# How the vacancy–interstitial relaxation time of a silicon wafer responds to change

**The line under comment.** When vacancies and self-interstitials recombine fast, small deviations of $C_V-C_I$ from equilibrium diffuse with

$$D_{\rm eff}=\frac{D_VC_V^*+D_IC_I^*}{C_V^*+C_I^*},$$

and in a wafer of thickness $d$ whose two faces are held at equilibrium they relax with the time constant

$$\tau=\frac{d^2}{\pi^2D_{\rm eff}}.$$

**Notation and model.** $C_V$ and $C_I$ are the concentrations of vacancies and self-interstitials, $D_V$ and $D_I$ their diffusivities, and a star marks thermal equilibrium. The depth $x$ runs from 0 to $d$. The temperature is uniform and constant during the anneal, concentrations vary with depth alone, and the two defects react with each other and with the faces, but with no cluster or impurity.

**Reference case.** The wafer is 725 µm thick and is held at 1250 °C. The defect parameters are assumed: $D_V$ = 2 × 10⁻⁵ cm²/s, $D_I$ = 4 × 10⁻⁴ cm²/s, $C_V^*$ = 4 × 10¹³ cm⁻³ and $C_I^*$ = 3 × 10¹³ cm⁻³. They give $D_{\rm eff}$ = 1.83 × 10⁻⁴ cm²/s and $\tau$ = 2.91 s. All times below belong to this model.

**The question.** One condition of the reference case is changed and the others are kept. Does $\tau$ rise or fall, and by what factor? The changes are a thicker wafer, a sealed back face, slower recombination, a doubled diffusivity, a doubled equilibrium concentration and a lower temperature. 

## Comment on "$C_V-C_I$"

Let $k$ be the recombination coefficient. The two balances are

$$\partial_tC_V=D_V\,\partial_x^2C_V-k\,(C_VC_I-C_V^*C_I^*),$$
$$\partial_tC_I=D_I\,\partial_x^2C_I-k\,(C_VC_I-C_V^*C_I^*).$$

A recombination event removes one defect of each kind, so the reaction terms are equal. Subtraction cancels them:

$$\partial_t(C_V-C_I)=\partial_x^2\,(D_VC_V-D_IC_I).$$

The difference therefore changes by transport alone, whatever the value of $k$. This is not yet a diffusion equation, because the right side contains a different combination of $C_V$ and $C_I$ from the left. A second relation between the two concentrations is needed, and fast recombination supplies it.

## Comment on "small deviations"

Fast recombination imposes mass action, $C_VC_I=C_V^*C_I^*$, at each depth. Write $\Delta=C_V-C_I$. Differentiating the product at constant temperature gives $C_I\,dC_V+C_V\,dC_I=0$, and with $d\Delta=dC_V-dC_I$ this yields

$$\frac{dC_V}{d\Delta}=\frac{C_V}{C_V+C_I},\qquad \frac{dC_I}{d\Delta}=-\frac{C_I}{C_V+C_I}.$$

Hence $\partial_t\Delta=\partial_x\,[D(\Delta)\,\partial_x\Delta]$ with

$$D(\Delta)=\frac{D_VC_V+D_IC_I}{C_V+C_I}.$$

The actual concentrations stand here, without stars. The stars enter when both concentrations are close to equilibrium, and this is what "small" means.

*Change: the wafer starts with three times the equilibrium vacancy concentration.* By reasoning: mass action cuts the interstitials to a third, the average shifts toward the slower vacancies, and the local diffusivity falls. By calculation: $D$ at the starting composition is 4.92 × 10⁻⁵ cm²/s, against 1.83 × 10⁻⁴ cm²/s near equilibrium. A start with three times the equilibrium interstitial concentration shifts the average the other way and gives 3.51 × 10⁻⁴ cm²/s.

For the vacancy-rich start a bound on the time follows. Let $y=\Delta-\Delta^*$, with $\Delta^*=C_V^*-C_I^*$. By the maximum principle $y$ stays between zero and its initial value, so $D(\Delta)$ stays at or above its initial value $D_{\min}$. Multiplying the diffusion equation by $2y$ and integrating by parts with $y=0$ at the faces gives

$$\frac{d}{dt}\int_0^d y^2dx=-2\int_0^dD\,(\partial_xy)^2dx\le-\frac{2\pi^2D_{\min}}{d^2}\int_0^dy^2dx.$$

The last step uses the Poincaré inequality for functions that vanish at both faces. The root-mean-square excess thus falls to $1/e$ of its start within $d^2/(\pi^2D_{\min})$ = 10.8 s at the latest.

## Comment on "$D_{\rm eff}$"

Two sets of fractions make the formula readable. The concentration shares are

$$w_V=\frac{C_V^*}{C_V^*+C_I^*},\qquad w_I=1-w_V,$$

and the transport shares are

$$f_V=\frac{D_VC_V^*}{D_VC_V^*+D_IC_I^*},\qquad f_I=1-f_V.$$

Then $D_{\rm eff}=w_VD_V+w_ID_I$, which lies between the two diffusivities, and $f_V=w_VD_V/D_{\rm eff}$.

The shares have a direct meaning. Of a small excess $y$, the part $w_Vy$ is present as extra vacancies and the part $w_Iy$ as missing interstitials. Of the flux that removes the excess, the part $f_V$ is vacancies moving out and the part $f_I$ is interstitials moving in. In the reference case $w_I$ = 0.429 and $f_I$ = 0.938: the inward flow of interstitials carries most of the relaxation of a vacancy excess.

*Change: $D_V$ is doubled.* By reasoning: one of two parallel transport paths improves, so $\tau$ falls, and it falls little because this path carries the smaller share. By calculation: the numerator of $D_{\rm eff}$ grows by the factor $1+f_V$, so

$$\frac{\tau'}{\tau}=\frac1{1+f_V},$$

which is 0.941.

*Change: $D_I$ is doubled.* By reasoning: the path with the larger share improves, so $\tau$ falls more. By calculation: the factor is $1/(1+f_I)$ = 0.516.

*Change: $C_V^*$ is doubled.* More vacancies mean more carriers, which suggests a faster relaxation. The reasoning must also count what has to be removed. Doubling $C_V^*$ raises the transport capacity by the factor $1+f_V$, but it raises the storage capacity $C_V^*+C_I^*$ by the factor $1+w_V$. Since $D_V<D_I$, we have $D_V<D_{\rm eff}$ and hence $f_V<w_V$. Storage gains more than transport, and $\tau$ rises. By calculation:

$$\frac{\tau'}{\tau}=\frac{1+w_V}{1+f_V},$$

which is 1.48.

*Change: $C_I^*$ is doubled.* The same argument with $f_I>w_I$ reverses the sign. The factor $(1+w_I)/(1+f_I)$ is 0.737, and $\tau$ falls.

*Change: both equilibrium concentrations are doubled.* Transport and storage double together, and $\tau$ stays as it was. In the limit of fast recombination, $\tau$ depends on the ratio $C_V^*/C_I^*$ and not on the common level.

## Comment on "fast recombination"

Fast compared with what? Let $\delta_V$ and $\delta_I$ be the small deviations of the two concentrations. The linear recombination rate is $k\,(C_I^*\delta_V+C_V^*\delta_I)$. Without diffusion, the bracket decays at the rate

$$S=k\,(C_V^*+C_I^*),$$

while $\delta_V-\delta_I$ stays constant. Mass action is thus established in a time $1/S$. Diffusion competes with it at the rates $a=D_V\pi^2/d^2$ and $b=D_I\pi^2/d^2$.

For deviations proportional to $\sin(\pi x/d)\,e^{-\lambda t}$, the two linear balances have a nonzero solution if

$$(\lambda-a)(\lambda-b)+S(\lambda_0-\lambda)=0,\qquad \lambda_0=\frac{\pi^2D_{\rm eff}}{d^2}=\frac1\tau.$$

Take $a<b$, so that $a<\lambda_0<b$. The left side is positive at $\lambda=a$ and negative at $\lambda=\lambda_0$. The smaller root therefore lies between $a$ and $\lambda_0$: finite recombination makes the relaxation slower than the fast limit.

For large $S$, put $\lambda=\lambda_0+\lambda_1/S$ into the equation and collect the terms that do not contain $S$. This gives $\lambda_1=(\lambda_0-a)(\lambda_0-b)=-w_Vw_I(b-a)^2$. To first order, the time constant is longer than $\tau$ by the fraction

$$\varepsilon=\frac{w_Vw_I\,(D_I-D_V)^2\,\pi^2}{S\,D_{\rm eff}\,d^2}.$$

"Fast" means $S\gg b$: at the smaller root the equation gives $\lambda_0-\lambda=(\lambda-a)(b-\lambda)/S<\lambda_0b/S$, so $\lambda$ is then close to $\lambda_0$. With an assumed $k$ = 10⁻¹² cm³/s, $1/S$ is 0.0143 s and $\varepsilon$ is 0.00519. The smaller root itself gives a time constant of 2.93 s, which is within one percent of $\tau$.

*Change: $k$ is lowered to an assumed 10⁻¹⁴ cm³/s.* By reasoning: at the old root, a smaller $S$ makes the left side of the equation negative, because $\lambda_0-\lambda$ is positive there. The new root lies further left, and the time constant rises. It cannot exceed $1/a=d^2/(\pi^2D_V)$ = 26.6 s, the time constant of vacancies that diffuse without help from interstitials. By calculation: the smaller root is

$$\lambda=\tfrac12\left[a+b+S-\sqrt{(a+b+S)^2-4(ab+S\lambda_0)}\right],$$

and $1/\lambda$ is 4.76 s, which is 1.63 times the fast-recombination value.

How does the time constant pass from the fast-recombination limit to that of vacancies alone as $k$ is lowered? The plot shows $1/\lambda$ against $k$, with the thickness of 725 µm, the diffusivities and the equilibrium concentrations of the reference case held fixed. At the reference $k$ the curve lies almost on $\tau$, at the lowered $k$ it has clearly left it, and at still smaller $k$ it climbs toward the upper limit $1/a$.

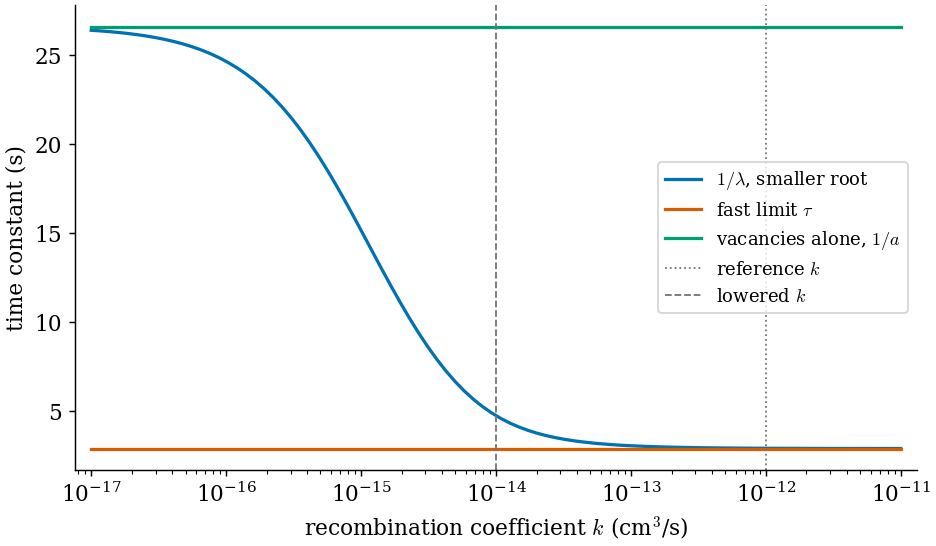

## Comment on "equilibrium surfaces"

The condition requires $\delta_V=0$ and $\delta_I=0$ at both faces. Then $y=0$ there, and the solutions of $\partial_ty=D_{\rm eff}\,\partial_x^2y$ are sums of

$$\sin\frac{n\pi x}{d}\;e^{-n^2t/\tau},\qquad n=1,2,3,\dots$$

The term $n=1$ decays most slowly and defines $\tau$.

*Change: the back face is sealed to both defects.* By reasoning: recombination leaves $y$ unchanged, so the excess in the back part of the wafer must now be removed through the front face, and $\tau$ rises. The size follows from symmetry. In a wafer of thickness $2d$ with two equilibrium faces, the slowest mode is symmetric and has no flux through the midplane. Either half of it is a wafer of thickness $d$ with one sealed face. By calculation: replacing $d$ by $2d$ multiplies the time constant by 4 and gives 11.6 s.

## Comment on "$d^2$"

*Change: the thickness is raised to 775 µm.* By reasoning: for a profile of given shape and height, the excess per unit area is proportional to $d$, while the gradient that drives it out is proportional to $1/d$. The time, which is the ratio of content to flux, rises as $d^2$. By calculation: the factor is $(d'/d)^2$ = 1.14, and the new time constant is 3.33 s.

## Comment on "relaxes in"

At $t=\tau$ the wafer is not yet at equilibrium. For a small excess $y_0$ that is uniform at the start, the coefficients of the sine series are $4y_0/(n\pi)$ for odd $n$ and zero for even $n$. At the midplane this gives

$$\frac{y(d/2,t)}{y_0}=\frac4\pi\left(e^{-t/\tau}-\frac13e^{-9t/\tau}+\frac15e^{-25t/\tau}-\dots\right).$$

The terms alternate in sign and decrease in size, so the sum lies below its first term, by less than the second. At $t=\tau$ the fraction 0.468 of the initial excess is still present at the midplane.

For a permitted residue $r$, the first term gives a sufficient time

$$t_r=\tau\ln\frac{4}{\pi r}.$$

For $r$ = 0.01 it is 14.1 s.

*Change: the permitted residue is made ten times smaller.* By reasoning: the decay is exponential, so a stricter target adds a time instead of multiplying it. By calculation: the addition is $\tau\ln10$ = 6.71 s, and $\tau$ itself is unchanged.

## Comment on the temperature, which the formula hides

All four defect parameters depend on temperature. Let each diffusivity vary as $e^{-E^m/k_BT}$ and each equilibrium concentration as $e^{-E^f/k_BT}$, with assumed migration energies $E_V^m$ = 0.5 eV and $E_I^m$ = 0.9 eV and assumed formation energies $E_V^f$ = 3.9 eV and $E_I^f$ = 4.1 eV.

*Change: the temperature is lowered to 1150 °C.* The large formation energies suggest a steep response. The reasoning shows that they largely cancel. Differentiating $\ln D_{\rm eff}$ gives the local activation energy

$$E_{\rm eff}=-\frac{d\ln D_{\rm eff}}{d(1/k_BT)}=f_VE_V^m+f_IE_I^m+(f_I-w_I)(E_I^f-E_V^f).$$

A common part of the formation energies drops out, as it must when $D_{\rm eff}$ depends on the ratio $C_V^*/C_I^*$. Their difference remains. Here $D_I>D_V$ over the whole temperature interval, so $f_I>w_I$, and $E_I^f>E_V^f$. Every term is positive: $D_{\rm eff}$ falls on cooling and $\tau$ rises.

By calculation: at 1250 °C, $E_{\rm eff}$ is 0.977 eV. With this energy held constant, the factor in $\tau$ is

$$\exp\left[\frac{E_{\rm eff}}{k_B}\left(\frac1{T'}-\frac1T\right)\right],$$

where $T$ and $T'$ are the old and new absolute temperatures in kelvins, the Celsius values plus 273.15. Its value is 1.69. Recomputing all four parameters at 1150 °C and inserting them in $D_{\rm eff}$ gives the factor 1.68, in agreement within one percent.

## The answers side by side

The factors refer to the fast-recombination time constant $\tau$ = 2.91 s of the reference case.

| One change | Sign of the effect on the time constant | Factor | New time constant (s) |
|---|---|---|---|
| Thickness 725 → 775 µm | rises | 1.14 | 3.33 |
| Back face sealed | rises | 4 | 11.6 |
| $D_V$ doubled | falls | 0.941 | 2.74 |
| $D_I$ doubled | falls | 0.516 | 1.50 |
| $C_V^*$ doubled | rises | 1.48 | 4.31 |
| $C_I^*$ doubled | falls | 0.737 | 2.15 |
| Both $C^*$ doubled | none | 1 | 2.91 |
| $k$ lowered to 10⁻¹⁴ cm³/s | rises | 1.63 | 4.76 |
| Temperature 1250 → 1150 °C | rises | 1.68 | 4.90 |